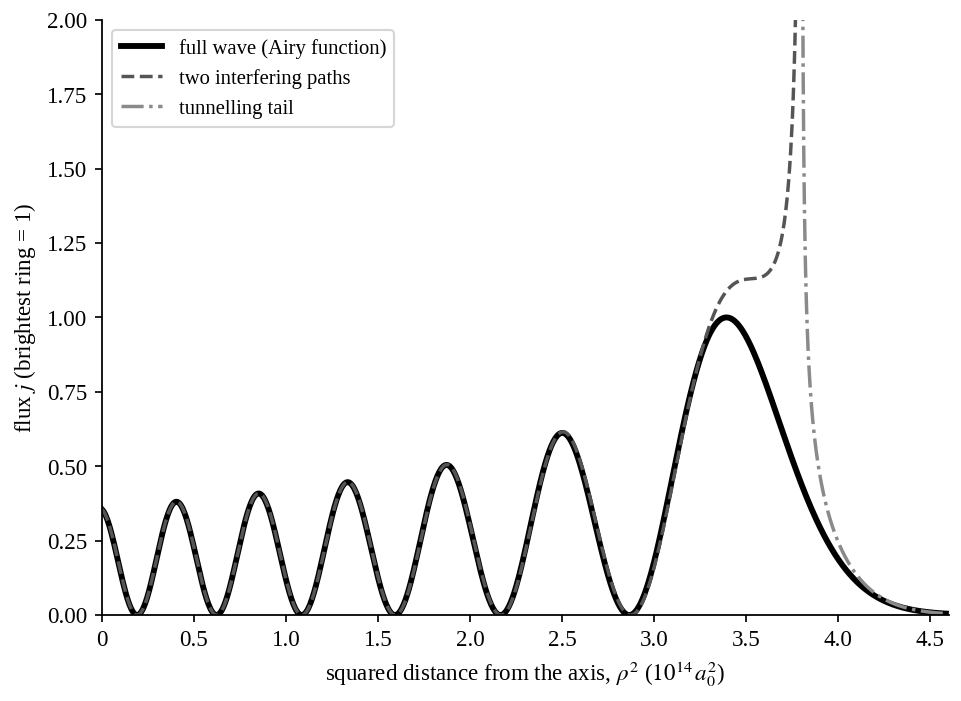

A laser frees electrons from negative ions in a weak, uniform electric field, which pulls them to a distant flat detector. They arrive in rings. The black curve is the calculated flux for a model ion that emits equally in all directions from a point. How much kinetic energy $E$ did each electron have at the start? The dark rings hold the answer.

Sideways motion is free, so an electron that lands at distance $\rho$ from the axis has spent an energy proportional to $\rho^2$ on getting there. The horizontal axis is therefore an energy scale in disguise. What remains of $E$, called $b$, belongs to the motion along the field, and it falls linearly from $E$ at the left end of the plot to zero at the classical edge, the farthest point a classical electron can reach.

The field sets a natural unit of energy, $\varepsilon$, and the flux follows the square of an Airy function, $\mathrm{Ai}^2(-b/\varepsilon)$. It vanishes at fixed values:

$$\frac{b}{\varepsilon}=2.338,\ 4.088,\ 5.521,\ 6.787,\ 7.944,\ 9.023,\ 10.040,\dots$$

The outermost dark ring belongs to the first value. Count inwards from there along the black curve: the sixth minimum is the last before the axis. At the axis $b=E$, so counting alone places $E/\varepsilon$ between 9.023 and 10.040.

The position of the sixth minimum does the rest. In the units of the plot, it lies about 2.67 to the left of the first, and this distance spans $9.023-2.338=6.685$ units of $\varepsilon$. One unit is thus about 0.40 wide. From the sixth minimum to the axis there is a further 0.19, so

$$\frac{E}{\varepsilon}\approx 9.023+\frac{0.19}{0.40}\approx 9.5 .$$

The same ruler finds the classical edge. Step $2.338\times0.40\approx0.94$ to the right of the outermost minimum. The black curve has no peak or kink there; it is simply on its way down. But the two approximate curves, one for two interfering classical paths and one for the tunnelling tail, both shoot upwards at this place. The edge, hidden in the full wave, has been located from the dark rings alone.

Only a ratio of lengths on the plot entered $E/\varepsilon$. If the whole pattern were magnified by an unknown factor, the result would be the same. To turn it into an energy, we need the force: here it gives $\varepsilon=1.0\times10^{-6}$ Ry, hence $E\approx9.5\times10^{-6}$ Ry, or about 0.13 meV.